# Isotope patterns of polyhalide and hydride ions

## Conventions and premises

A residual-gas analyser records ion current against the mass-to-charge ratio $m/z$. Here the mass $M$ of an ion is its nominal mass, the sum of the mass numbers of its atoms. An ion of charge number $z$ appears at $m/z=M/z$, and $z=1$ unless stated otherwise. Ions with the same $M/z$ share one peak, and $I_j$ denotes the current in the peak at $m/z=j$.

The *weight* $w_M$ is the fraction of the ions of one chemical formula that have mass $M$. The list of weights is the *isotope pattern* of that ion. We derive it from three premises.

1. **Random mixing.** Each atom of element $e$ in a molecule is isotope $i$, of mass number $m_{e,i}$, with probability $f_{e,i}$, independently of all other atoms. For each element, $\sum_i f_{e,i}=1$.
2. **Isotope-blind response.** The probability that a given set of atoms in a molecule becomes an ion and is detected does not depend on their isotopes or on those of the rest of the molecule.
3. **Additivity.** The currents of different ions in one peak add, and the baseline has been subtracted.

By premise 2, the atoms of a detected ion keep the independence and the probabilities of premise 1, whether the ion is a whole molecule or a fragment. An ion with total current $S$, summed over all its peaks, therefore contributes $Sw_M$ to the peak at $M/z$.

The examples use model elements with the following mass numbers and assumed, round isotope fractions. All numerical results belong to this model, and all readings are made up for the problems.

| Element | Mass numbers | Symbols for the fractions | Assumed fractions |
|---|---|---|---|
| Cl | 35, 37 | $g=1-f$, $f$ | 0.75, 0.25 |
| Si | 28, 29, 30 | $a$, $b$, $c$ | 0.92, 0.05, 0.03 |
| H | 1 | none | 1 |
| O | 16 | none | 1 |

## Problem 1. Two chlorine atoms

Find the peaks of $\mathrm{Cl_2^+}$ and their weights for a heavy fraction $f$ with $0<f<1$.

**Solution.** Label the atoms first and second. Each is light or heavy, which makes four outcomes. By independence, the probability of an outcome is the product of the probabilities for its two atoms.

- Light and light has mass 70 and probability $g^2$.
- Light and heavy has mass 72 and probability $gf$.
- Heavy and light has the same mass and probability $fg$.
- Heavy and heavy has mass 74 and probability $f^2$.

The two mixed outcomes exclude each other and fall into the same peak, so their probabilities add:

$$w_{70}=g^2,\qquad w_{72}=2fg,\qquad w_{74}=f^2. \tag{1}$$

The sum is $(g+f)^2=1$. With the model fraction, the three peaks stand in the ratio 9 : 6 : 1.

## Problem 2. Any number of chlorine atoms

An ion consists of $n$ chlorine atoms. Find the weight $W_{n,k}$ of the peak with $k$ heavy atoms, and locate the tallest peak.

**Solution.** Let $m_{\mathrm L}$ be the mass number of the light isotope. Each heavy atom adds two mass units, so the peak lies at $M=nm_{\mathrm L}+2k$, with $k=0,1,\dots,n$.

One particular choice of which $k$ atoms are heavy has probability $f^k(1-f)^{n-k}$. There are $\binom nk$ such choices, all with the same mass. Hence

$$W_{n,k}=\binom nk f^k(1-f)^{n-k}. \tag{2}$$

The ratio of neighbouring peaks is

$$\frac{W_{n,k+1}}{W_{n,k}}=\frac{n-k}{k+1}\,\frac{f}{1-f}.$$

It exceeds 1 when $(n-k)f>(k+1)(1-f)$, which simplifies to $k+1<(n+1)f$. The pattern rises while this condition holds. The tallest peak therefore has $k=\lfloor (n+1)f\rfloor$, where the brackets mean rounding down. If $(n+1)f$ is a whole number, the preceding peak is equally tall.

The model weights are:

| $n$ | $k=0$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|---|
| 1 | 0.7500 | 0.2500 | | | |
| 2 | 0.5625 | 0.3750 | 0.0625 | | |
| 3 | 0.4219 | 0.4219 | 0.1406 | 0.0156 | |
| 4 | 0.3164 | 0.4219 | 0.2109 | 0.0469 | 0.0039 |

For three atoms the first two peaks tie, and for four atoms the second is the tallest. The tallest peak of a polyhalide ion thus need not be the one made of light isotopes alone.

Neighbouring curves cross at $f=1/5$, $2/5$, $3/5$ and $4/5$ when the five weights (2) for $n=4$ are plotted against the heavy fraction. At each of these crossings $(n+1)f$ is a whole number, and the tallest peak passes from $k$ to $k+1$. The model fraction $f$ = 0.25 lies just beyond the first crossing, in the range where the peak with one heavy atom is the tallest.

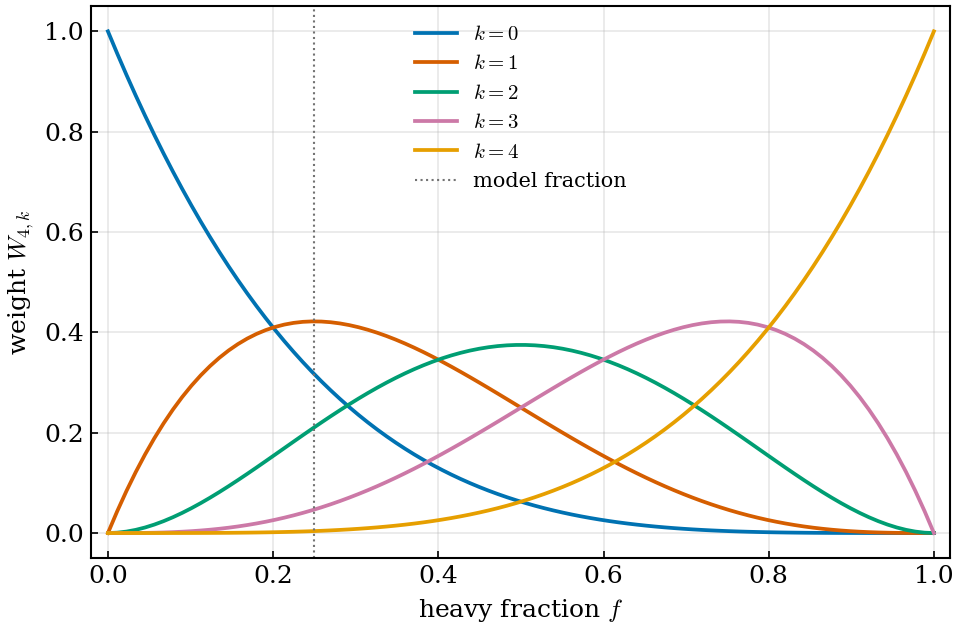

## Problem 3. Several elements in one ion

Find the pattern of an ion that contains $n_e$ atoms of each element $e$. Apply the result to $\mathrm{SiCl_2^+}$.

**Solution.** Introduce a bookkeeping variable $x$ and give each element the polynomial

$$p_e(x)=\sum_i f_{e,i}\,x^{m_{e,i}}.$$

Write one such factor for every atom of the ion and multiply out. Each term of the expansion arises by picking one isotope from each factor, so the terms correspond one to one to the ways of assigning isotopes to the atoms.

Within a term the fractions multiply, and by independence their product is the probability of that assignment. The exponents add, and their sum is its mass. Collecting equal powers of $x$ then adds the probabilities of all assignments with the same mass. The weights are therefore the coefficients of

$$\boxed{P(x)=\prod_e\Big(\sum_i f_{e,i}\,x^{m_{e,i}}\Big)^{n_e}=\sum_M w_M\,x^M.} \tag{3}$$

Since $p_e(1)=1$, we have $P(1)=1$: the weights sum to one. Differentiating at $x=1$ gives the mean mass,

$$\sum_M Mw_M=P'(1)=\sum_e n_e\sum_i f_{e,i}\,m_{e,i}.$$

For chlorine alone, $P(x)=x^{35n}(g+fx^2)^n$, and the binomial theorem returns equation (2). An element with a single isotope contributes a plain power of $x$, which shifts the pattern without changing its shape.

For $\mathrm{SiCl_2^+}$,

$$P(x)=x^{98}\,(a+bx+cx^2)\,(g^2+2fg\,x^2+f^2x^4).$$

Multiplying out gives seven peaks:

| $M$ | Weight | Model value |
|---|---|---|
| 98 | $ag^2$ | 0.5175 |
| 99 | $bg^2$ | 0.0281 |
| 100 | $2afg+cg^2$ | 0.3619 |
| 101 | $2bfg$ | 0.0187 |
| 102 | $af^2+2cfg$ | 0.0688 |
| 103 | $bf^2$ | 0.0031 |
| 104 | $cf^2$ | 0.0019 |

The mean mass is 99.11, both from the table and from the sum over atoms. Chlorine shifts the mass in steps of two, so the odd masses come from $^{29}\mathrm{Si}$ and repeat the pattern (1), scaled by $b$. The third and fifth peaks each contain two different isotopic compositions.

## Problem 4. Overlapping hydride ions

A mixture of the ions $\mathrm{SiH}_h^+$, with $h=0,1,2,3$, gives the readings below, each with a tolerance of ±0.1 pA. Find the total current $S_h$ of each ion. Does the peak at $m/z$ = 32 call for a further ion, such as $\mathrm{O_2^+}$ from a leak?

| $m/z$ | 28 | 29 | 30 | 31 | 32 | 33 |
|---|---|---|---|---|---|---|
| Current (pA) | 9.2 | 11.5 | 46.9 | 39.7 | 3.5 | 1.2 |

**Solution.** For hydrogen with a deuterium fraction $d$, equation (3) supplies the factor $x^h(1-d+dx)^h$. This is a binomial pattern with steps of one mass unit. The model has $d=0$, so

$$P_h(x)=x^{28+h}(a+bx+cx^2).$$

Adding a hydrogen atom and replacing $^{28}\mathrm{Si}$ by $^{29}\mathrm{Si}$ both raise the mass by one, so the patterns of neighbouring hydrides overlap. By additivity, the peak currents are the coefficients of $\sum_h S_hP_h(x)$:

$$I_{28+h}=aS_h+bS_{h-1}+cS_{h-2}.$$

In this equation $S_h$ is zero for any index outside 0 to 3. The lightest peak contains one unknown, and each of the next three adds one more. We can therefore solve upward in mass:

$$S_h=\frac{I_{28+h}-bS_{h-1}-cS_{h-2}}{a}. \tag{4}$$

The first four readings give $S_0$ = 10.0 pA, $S_1$ = 12.0 pA, $S_2$ = 50.0 pA and $S_3$ = 40.0 pA.

The last two readings were not used, so they test the assignment. The predictions are $I_{32}=bS_3+cS_2$ = 3.50 pA and $I_{33}=cS_3$ = 1.20 pA. Both agree with the readings within the tolerance. The heavy silicon isotopes account for the peak in question, and these readings give no evidence of oxygen.

## Problem 5. A doubly charged ion

The ions $\mathrm{Cl^+}$, $\mathrm{HCl^+}$ and $\mathrm{Cl_2^{2+}}$ are present with total currents $S_{\mathrm A}$, $S_{\mathrm H}$ and $S_{\mathrm D}$. Separate them using the four peaks from $m/z$ = 35 to 38.

**Solution.** The charge does not enter equation (3), so $\mathrm{Cl_2^{2+}}$ has the weights (1). With $z=2$ its peaks lie at $m/z$ = 35, 36 and 37. The ion $\mathrm{Cl^+}$ has the weights $g$ and $f$, and $\mathrm{HCl^+}$ has the same weights one mass unit higher. Adding the contributions gives

$$I_{35}=gS_{\mathrm A}+g^2S_{\mathrm D},\qquad I_{36}=gS_{\mathrm H}+2fgS_{\mathrm D},$$

$$I_{37}=fS_{\mathrm A}+f^2S_{\mathrm D},\qquad I_{38}=fS_{\mathrm H}.$$

Start from the peak that holds a single ion and substitute:

$$S_{\mathrm H}=\frac{I_{38}}{f},\qquad S_{\mathrm D}=\frac{I_{36}-gS_{\mathrm H}}{2fg},\qquad S_{\mathrm A}=\frac{I_{35}}{g}-gS_{\mathrm D}.$$

The reading $I_{37}$ remains as a check. Among these three ions, an excess of $I_{36}$ over $(g/f)I_{38}$ measures the doubly charged one. Assigning all of $I_{36}$ to hydrogen chloride would overstate its current by $2fS_{\mathrm D}$.

## Problem 6. A test that needs no isotope fraction

For the three peaks of $\mathrm{Cl_2^+}$, define

$$Q=\frac{I_{72}^2}{I_{70}I_{74}},\qquad \hat f=\frac{I_{72}+2I_{74}}{2\,(I_{70}+I_{72}+I_{74})}. \tag{5}$$

(a) Evaluate both under premises 1 to 3, with no other ion present.

(b) Relax premise 2: let the detection efficiency change by a constant factor $t$ for each step of two mass units.

(c) Relax premise 1: let the gas be a blend of batches that exchange no atoms, each randomly mixed with its own heavy fraction. Find $Q$.

**Solution.** (a) Insert the currents $Sg^2$, $2Sfg$ and $Sf^2$:

$$Q=\frac{4f^2g^2}{g^2f^2}=4,\qquad \hat f=fg+f^2=f.$$

Thus $\hat f$ recovers the heavy fraction, while $Q=4$ holds for any $f$ and any total current.

(b) Apart from a common factor, the three currents are multiplied by $1$, $t$ and $t^2$. The numerator and denominator of $Q$ both gain $t^2$, so $Q$ is unchanged, whatever the currents were. The pattern becomes proportional to $g^2$, $2g(ft)$ and $(ft)^2$, which is again binomial, with

$$\hat f=\frac{ft}{g+ft}.$$

For an assumed $t$ = 0.9, the model gives $\hat f$ = 0.231 instead of 0.25. Finding $Q=4$ therefore does not establish that $\hat f$ is the true fraction.

(c) Average the weights (1) over the batches, counting each batch by its share of the molecules. Let the heavy fraction have mean $\bar f$ and variance $\sigma^2$, so that the mean of $f^2$ is $\bar f^2+\sigma^2$. Then

$$w_{70}=(1-\bar f)^2+\sigma^2,\qquad w_{72}=2\bar f(1-\bar f)-2\sigma^2,\qquad w_{74}=\bar f^2+\sigma^2.$$

Multiplying out gives $4w_{70}w_{74}-w_{72}^2=4\sigma^2$, and hence

$$Q=4-\frac{4\sigma^2}{w_{70}w_{74}}\le 4.$$

Blending depletes the middle peak. Neither blending nor the efficiency slope of part (b), separately or together, can raise $Q$ above 4.

## Problem 7. $\mathrm{Cl_2^+}$ in a chlorine etch

An analyser samples the exhaust of a model chamber in which chlorine etches silicon. It gives these readings, each with a tolerance of ±0.1 pA:

| $m/z$ | 70 | 72 | 73 | 74 |
|---|---|---|---|---|
| Current (pA) | 90.0 | 76.9 | 1.8 | 11.2 |

(a) Can $\mathrm{Cl_2^+}$ alone explain the three even peaks?

(b) Take $\mathrm{Si_2O^+}$ as a candidate for a second ion. Separate the two currents and test the assignment.

(c) Find the chlorine partial pressure in the ion source. Assume that all $\mathrm{Cl_2^+}$ comes from $\mathrm{Cl_2}$, and that its total current is proportional to this pressure with an assumed sensitivity $K$ = 10⁻⁶ A/Pa.

**Solution.** (a) Equation (5) gives $Q$ = 5.87. Lowering $I_{72}$ and raising $I_{70}$ and $I_{74}$ by the full tolerance gives the smallest value the readings allow, 5.79, which still exceeds 4. By Problem 6, no choice of heavy fraction, blend or constant efficiency slope explains this. Under premises 1 to 3, another ion contributes. 

(b) Equation (3) gives the pattern of $\mathrm{Si_2O^+}$ as

$$x^{72}(a+bx+cx^2)^2=x^{72}\left[a^2+2ab\,x+(b^2+2ac)\,x^2+2bc\,x^3+c^2x^4\right].$$

Its first three weights are 0.8464, 0.0920 and 0.0577. Let $S$ be the total current of $\mathrm{Cl_2^+}$ and $B$ that of $\mathrm{Si_2O^+}$. Additivity gives

$$I_{70}=g^2S,\qquad I_{72}=2fg\,S+a^2B,$$

$$I_{73}=2ab\,B,\qquad I_{74}=f^2S+(b^2+2ac)\,B.$$

The lightest peak is free of the second ion, so we again solve upward in mass:

$$S=\frac{I_{70}}{g^2},\qquad B=\frac{I_{72}-2fg\,S}{a^2}.$$

The results are $S$ = 160.0 pA and $B$ = 20.0 pA. They divide the peaks as follows.

| $m/z$ | $\mathrm{Cl_2^+}$ (pA) | $\mathrm{Si_2O^+}$ (pA) | Sum (pA) | Reading (pA) |
|---|---|---|---|---|
| 70 | 90.00 | 0 | 90.00 | 90.0 |
| 72 | 60.00 | 16.90 | 76.90 | 76.9 |
| 73 | 0 | 1.84 | 1.84 | 1.8 |
| 74 | 10.00 | 1.15 | 11.15 | 11.2 |

The first two rows agree by construction. The last two are predictions, and both match the readings within the tolerance, so the assignment is consistent with all four peaks. A second ion with a single peak at $m/z$ = 72 would fail this test: it would leave $I_{73}$ at zero and $I_{74}$ at 10.0 pA, both outside the tolerance.

(c) The sensitivity refers to the whole pattern, so the current in the lightest peak must be divided by its weight:

$$p_{\mathrm{Cl_2}}=\frac{S}{K}=\frac{I_{70}}{K(1-f)^2}.$$

This gives 1.60 × 10⁻⁴ Pa. Adding the three even peaks without removing the second ion would give 178.1 pA and overstate the pressure by 11.3 %. The same uncorrected peaks would yield $\hat f$ = 0.279 instead of 0.25.

Under premises 1 to 3, with the assumed isotope fractions and these two ions present, the $\mathrm{Cl_2^+}$ signal of the etch consists of 90.0, 60.0 and 10.0 pA at $m/z$ = 70, 72 and 74, in the proportions $(1-f)^2:2f(1-f):f^2$.